Dear colleague,

An electron that enters the doped drain of your InGaAs device is deflected by ionised donors, and a Monte Carlo program must draw a polar angle for each such collision. For the screened Coulomb potential one uniform random number and one closed formula suffice. The seven problems below derive the formula, turn it into a form that survives rounding, supply tests for your code, and apply it to hot electrons in a model drain.

**Conventions and premises.** SI units are used, with $e>0$ and $\varepsilon=\varepsilon_r\varepsilon_0$. The band is parabolic and isotropic, $E=\hbar^2k^2/2m$, with energies measured from the band edge. The donors have charge $Ze$, density $N_I$ and independent random positions. They are fixed, so collisions are elastic. Scattering is treated to first order in the screened potential (Born approximation). The angle $\theta\in[0,\pi]$ lies between the wavevectors $\mathbf k$ before and $\mathbf k'$ after the collision. I write $u=1-\cos\theta$, so $0\le u\le2$, and $r$ for a random number uniform on $(0,1)$. Distance from a donor is called $\rho$.

## Problem 1: The screened donor

*The drain electrons are in equilibrium at temperature $T$ with chemical potential $\mu$ and density $n(\mu)$. Find the potential of one donor in linear response, the screening length $L$, and the Fourier transform of the electron's potential energy.*

**Solution.** In a slowly varying potential $\phi$ the local density is $n(\mu+e\phi)$. To first order it changes by $e\phi\,\partial n/\partial\mu$. The uniform donor background cancels the unperturbed electron charge, so Poisson's equation for one donor at the origin is

$$\nabla^2\phi=\frac{\phi}{L^2}-\frac{Ze}{\varepsilon}\,\delta(\boldsymbol\rho),\qquad \frac1{L^2}=\frac{e^2}{\varepsilon}\frac{\partial n}{\partial\mu}.$$

The solution that vanishes at infinity is

$$\phi(\rho)=\frac{Ze}{4\pi\varepsilon\rho}\,e^{-\rho/L}.$$

Away from the origin, $\rho^{-1}\,d^2(\rho\phi)/d\rho^2=\phi/L^2$. Near the origin $\phi$ has the Coulomb form that produces the delta function.

For a parabolic band with two spin states,

$$n=N_c\,F_{1/2}(\eta),\qquad N_c=2\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2},\qquad \eta=\frac{\mu}{k_BT}.$$

Here $F_j$ is the Fermi–Dirac integral with the prefactor $1/\Gamma(j+1)$, for which $dF_{1/2}/d\eta=F_{-1/2}$. Hence

$$L^2=\frac{\varepsilon k_BT}{e^2n}\,\frac{F_{1/2}(\eta)}{F_{-1/2}(\eta)}.$$

The electron's potential energy is $U=-e\phi$. With $\mathbf q=\mathbf k'-\mathbf k$, the angular part of the Fourier integral gives $4\pi\sin(q\rho)/(q\rho)$, and therefore

$$\tilde U(q)=-\frac{Ze^2}{\varepsilon q}\int_0^\infty \sin(q\rho)\,e^{-\rho/L}\,d\rho=-\frac{Ze^2}{\varepsilon}\,\frac{1}{q^2+L^{-2}}.$$

The scattering rate contains $|\tilde U|^2$, so the sign of the interaction drops out.

## Problem 2: From the matrix element to the angular density

*Find the probability density of $u$ and the total scattering rate $\Gamma$.*

**Solution.** Elastic scattering in an isotropic band keeps $|\mathbf k'|=k$. The momentum transfer then obeys

$$q^2=2k^2(1-\cos\theta)=2k^2u.$$

Let the crystal have volume $\Omega$. One donor has the matrix element $\tilde U/\Omega$. For independent random positions the interference terms between different donors average to zero when $\mathbf q\ne0$, so the squared elements of $N_I\Omega$ donors add. Spin is conserved, and the sum over final states is $\Omega(2\pi)^{-3}\int d^3k'$. Taking the final states as empty, Fermi's golden rule gives

$$\Gamma=\frac{2\pi}{\hbar}\,\frac{N_I}{(2\pi)^3}\int d^3k'\,|\tilde U(q)|^2\,\delta(E'-E).$$

The radial part is $\int k'^2\,\delta(E'-E)\,dk'=mk/\hbar^2$. The azimuth contributes $2\pi$, and $\sin\theta\,d\theta=du$. Define the dimensionless number

$$b=4k^2L^2.$$

Then $q^2+L^{-2}=L^{-2}(1+bu/2)$, and what remains is the integral over $u$:

$$\Gamma=\frac{N_IZ^2e^4mkL^4}{2\pi\hbar^3\varepsilon^2}\int_0^2\frac{du}{(1+bu/2)^2}.$$

An antiderivative that vanishes at $u=0$ is $u/(1+bu/2)$, so the integral equals $2/(1+b)$. The results are

$$\Gamma=\frac{N_IZ^2e^4mkL^4}{\pi\hbar^3\varepsilon^2(1+b)},\qquad p(u)=\frac{1+b}{2\,(1+bu/2)^2}.$$

Donor density, charge and permittivity prefactors cancel in $p(u)$. At fixed $k$ they affect the angle through $L$ alone.

If the final states are partly occupied, with an occupation $f(E)$ that depends on energy alone, each term of the rate acquires the same factor $1-f(E)$. That factor changes $\Gamma$ but cancels in $p(u)$.

## Problem 3: Inverting the distribution

*Find $\cos\theta$ as a function of $r$, and check the two ends of the interval and the limit $b\to0$.*

**Solution.** The cumulative probability follows from the same antiderivative:

$$P(u)=\int_0^u p(u')\,du'=\frac{(1+b)\,u}{2+bu}.$$

It rises continuously from $0$ at $u=0$ to $1$ at $u=2$. Setting $P(u)=r$ therefore defines one value of $u$ for each $r$, and $u$ has the density $p$ because the probability of drawing a value below $u$ is $P(u)$. Clearing the denominator gives

$$(1+b)u=2r+rbu\quad\Longrightarrow\quad u\,[1+b(1-r)]=2r.$$

With $b=4k^2L^2$ written out, the sampling formula is

$$\boxed{\cos\theta=1-\frac{2r}{1+4k^2L^2(1-r)}}$$

For $r\to0$ it gives $\theta\to0$. For $r\to1$ it gives $\cos\theta\to-1$. For $b\to0$ it becomes $\cos\theta=1-2r$, which is uniform in $\cos\theta$ and hence isotropic.

Since $1-r$ is also uniform on $(0,1)$, the form

$$\cos\theta=1-\frac{2(1-r)}{1+br}$$

samples the same distribution. If your code contains this version, its angles differ from those of the boxed formula draw by draw, while their statistics agree.

Two further quantities follow at once. The probability of backward scattering, $\theta>\pi/2$, is

$$P_{\rm back}=1-P(1)=\frac1{2+b}.$$

The median angle belongs to $r=1/2$, and there $\sin^2(\theta/2)=u/2=1/(2+b)$. The backward probability thus equals the squared sine of half the median angle.

## Problem 4: A form that keeps small angles

*Show how a rounding error in $\cos\theta$ spreads to $\theta$. Then find formulas for $\theta$ and $\sin\theta$ that avoid the subtraction $1-\cos\theta$, and construct the new direction.*

**Solution.** Let the stored cosine carry a small absolute error $\delta_c$. Differentiating $\cos\theta$ gives, to first order,

$$|\delta\theta|=\frac{|\delta_c|}{\sin\theta}.$$

At fixed $\delta_c$ this grows as $\theta\to0$. The cure is to work with the half angle. From the inversion,

$$\sin^2\frac\theta2=\frac{r}{1+b(1-r)},\qquad \cos^2\frac\theta2=\frac{(1+b)(1-r)}{1+b(1-r)}.$$

The second expression is one minus the first, with the numerator $1+b(1-r)-r$ factorised. Their ratio and their product give

$$\tan\frac\theta2=\sqrt{\frac{r}{(1+b)(1-r)}},\qquad \sin\theta=\frac{2\sqrt{(1+b)\,r(1-r)}}{1+b(1-r)}.$$

Neither formula subtracts a cosine from one.

The potential is spherically symmetric, so the azimuth is uniform: $\varphi=2\pi r'$ with a second, independent random number $r'$. Let $\mathbf n=\mathbf k/k$, and let $\mathbf a$ be any fixed vector not parallel to $\mathbf n$. Set

$$\mathbf e_1=\frac{\mathbf n\times\mathbf a}{|\mathbf n\times\mathbf a|},\qquad \mathbf e_2=\mathbf n\times\mathbf e_1.$$

These two vectors and $\mathbf n$ are orthonormal, so the new direction

$$\mathbf n'=\mathbf n\cos\theta+(\mathbf e_1\cos\varphi+\mathbf e_2\sin\varphi)\sin\theta$$

has unit length and makes the angle $\theta$ with $\mathbf n$. The new wavevector is $\mathbf k'=k\,\mathbf n'$.

## Problem 5: A statistical test for the code

*Find the mean and the mean square of $u$, and the number $N$ of independent draws for which the sample mean of $u$ has relative standard error $\delta$.*

**Solution.** Substitute $w=1+bu/2$, so that $u=2(w-1)/b$ and $du=2\,dw/b$. Then

$$\langle u\rangle=\frac{2(1+b)}{b^2}\int_1^{1+b}\frac{w-1}{w^2}\,dw=\frac{2}{b^2}\left[(1+b)\ln(1+b)-b\right].$$

The same substitution gives the second moment:

$$\langle u^2\rangle=\frac{4(1+b)}{b^3}\int_1^{1+b}\frac{(w-1)^2}{w^2}\,dw=\frac{4}{b^3}\left[b(2+b)-2(1+b)\ln(1+b)\right].$$

The variance of the mean of $N$ independent draws is $(\langle u^2\rangle-\langle u\rangle^2)/N$. Equating its square root to $\delta\langle u\rangle$ yields

$$N=\frac1{\delta^2}\left(\frac{\langle u^2\rangle}{\langle u\rangle^2}-1\right).$$

To test your routine, hold $b$ fixed, draw $N$ angles, and compare the average of $1-\cos\theta$ with $\langle u\rangle$. Halving $\delta$ takes four times as many draws.

## Problem 6: How an electron forgets its direction

*An electron moves without an applied field and scatters from donors alone. Find the mean cosine $C(s)$ between its initial direction and its direction after a path length $s$.*

**Solution.** The speed $v=\hbar k/m$ stays constant because the collisions are elastic. Collisions therefore occur at the constant rate $1/\lambda$ per unit path, where $\lambda=v/\Gamma$ is the mean free path.

Project the new direction of Problem 4 on the initial direction $\mathbf n_0$ and average over $\varphi$. The terms with $\mathbf e_1$ and $\mathbf e_2$ vanish, which leaves $\mathbf n\cdot\mathbf n_0\cos\theta$. Each collision thus multiplies the mean projection by $\langle\cos\theta\rangle=1-\langle u\rangle$. In a path element $ds$ a collision has probability $ds/\lambda$, so

$$\frac{dC}{ds}=-\frac{\langle u\rangle}{\lambda}\,C,\qquad C(s)=e^{-s/\ell},\qquad \ell=\frac{\lambda}{\langle u\rangle}.$$

The length $\ell$ is the transport mean free path. The mean displacement along the initial direction follows by integration:

$$\langle z(s)\rangle=\int_0^sC(s')\,ds'=\ell\left(1-e^{-s/\ell}\right).$$

## Problem 7: Hot electrons in the doped drain

*Electrons enter an InGaAs-type drain with kinetic energy 0.3 eV. The drain is at 300 K and holds 2 × 10¹⁸ cm$^{-3}$ fully ionised donors with $Z=1$ and no acceptors. Find the angle law, the scattering rate and the memory of direction after a path of 100 nm.*

**Solution.** I use an assumed effective mass of 0.04 free-electron masses and an assumed relative permittivity of 14. The numbers below belong to this parabolic model. The equilibrium drain electrons provide the screening, and the few-parameter description of Problem 1 applies with $n=N_I$.

*Screening.* The density of states gives $N_c=$ 2.01 × 10¹⁷ cm$^{-3}$. Solving $F_{1/2}(\eta)=n/N_c$ gives $\eta=$ 5.44, so the chemical potential lies above the band edge and the full Fermi–Dirac form of $L$ is used. The screening length is $L=$ 6.20 nm.

*The incoming electron.* Its wavenumber is $k=\sqrt{2mE}/\hbar=$ 0.561 nm$^{-1}$ and its speed is 1.62 × 10⁶ m/s. Together with $L$ this fixes

$$b=4k^2L^2,$$

with the value 48.5. The equilibrium occupation at the electron's energy is 0.00210. The rate below takes the final states as empty, and the angle law does not depend on that choice.

*Sampled angles.* The boxed formula turns these draws into angles:

| $r$ | $\cos\theta$ | $\theta$ (degrees) |
|---|---|---|
| 0.1 | 0.9955 | 5.43 |
| 0.5 | 0.9604 | 16.2 |
| 0.9 | 0.6922 | 46.2 |
| 0.99 | −0.3334 | 109 |

The row with $r=$ 0.5 gives the median angle. The probability of backward scattering is 0.0198, so forward deflections dominate in this model.

How does the angle assigned to a random number depend on the electron's energy? The plot shows $\theta$ from the boxed formula against $r$ for $E=$ 0.3 eV and 0.03 eV, with $L$ fixed at 6.20 nm, together with the isotropic limit $b\to0$. At the higher energy the same $r$ gives a smaller angle, and the curve passes $\theta=\pi/2$ only close to $r=1$.

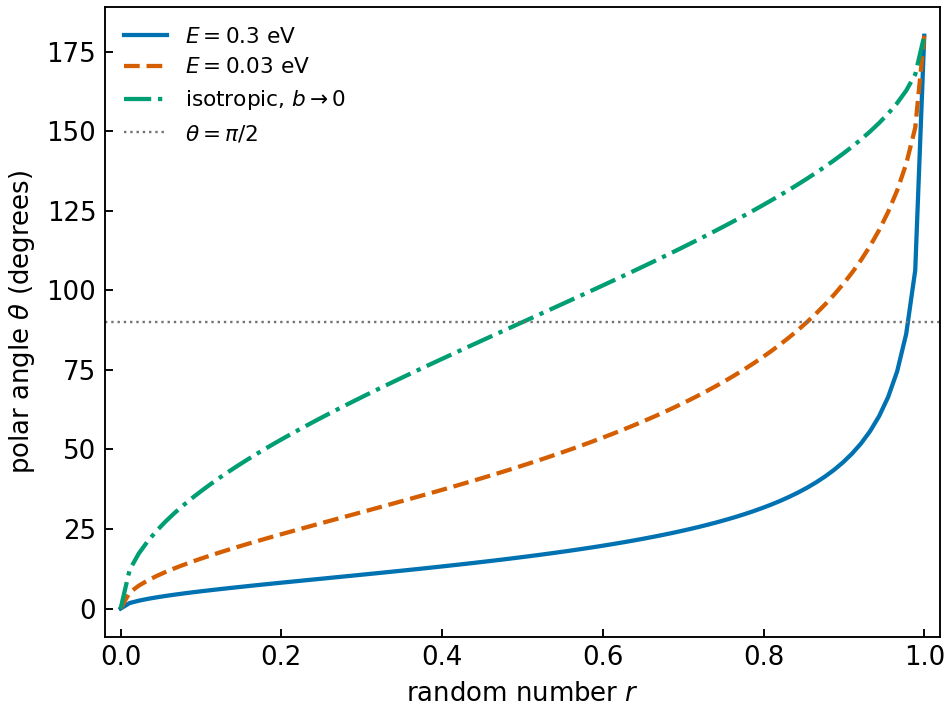

*Code test.* The mean of $1-\cos\theta$ is 0.123. A relative standard error of 0.01 in its sample mean takes 3.78 × 10⁴ independent draws at this energy.

*Rate and memory.* The total rate is $\Gamma=$ 1.42 × 10¹³ s$^{-1}$, which gives a mean free path $\lambda=$ 114 nm. The transport mean free path is $\ell=$ 927 nm. It exceeds $\lambda$ by the factor $1/\langle u\rangle=$ 8.13, because an average collision removes the fraction $\langle u\rangle$ of the forward projection.

Over a path of 100 nm an electron meets on average 0.877 donor collisions. The mean direction cosine is then 0.898, and the mean displacement along the entry direction is 94.8 nm.

If a program combined the same $\Gamma$ with isotropic angles, each collision would erase the mean projection completely. The mean cosine after the same path would be $e^{-s/\lambda}=$ 0.416 instead of 0.898. The sampled angle therefore decides how directed the electron stream remains in the drain, even when the collision rate is unchanged.